# Which molecule number absorbs best?

Steady states are in for three molecule numbers in the same two-mirror cavity: a resonant, single-mode mean-field model with equal couplings and illustrative rates. I wanted to pick the best absorber. Instead, each colour in panel (a) takes a turn at the top, and all three reach the same ceiling.

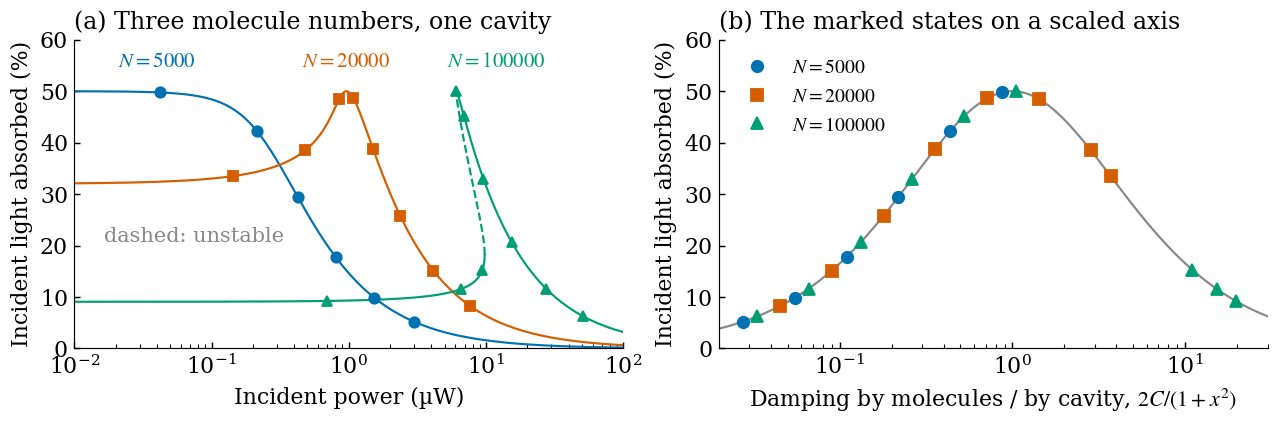

Orange and teal absorb a larger fraction as they begin to saturate. Panel (b) suggests why: their weak-light markers lie to the right of the maximum, where the molecules damp the field more than the mirrors do and most of the light is reflected. Bleaching moves them left, towards matched damping. Blue starts at the match and can only lose.

If matching is the whole story, it should also fix the powers of the maxima. Let $x$ be the field amplitude in saturation units and $2C$ the damping ratio without saturation: 1, 4 and 20 for the three $N$. A match needs $1+x^2=2C$. The drive amplitude is then proportional to $2x$, so

$$P_{\text{peak}}\propto 4x^2=4(2C-1).$$

Blue's optimum is therefore the weak-light limit. From orange to teal, the peak power should grow by $19/3\approx6.3$, though $N$ grows only fivefold. Orange peaks at about 0.95 µW, which puts teal at about 6.0 µW. Its tip is there, right beside the fold where the dashed branch begins.

So, for the largest absorbed fraction:

- **Weak light:** $N=5000$, up to the blue–orange crossing.
- **From that crossing to nearly 6 µW:** $N=20000$.
- **Higher powers, within the plot:** $N=100000$. Between the folds, its margin depends on history.

To use teal's maximum, I would drive past the right-hand fold, then come back down. The best working point sits almost at the edge of its own branch: a small further drop in power, and most of the absorption is gone.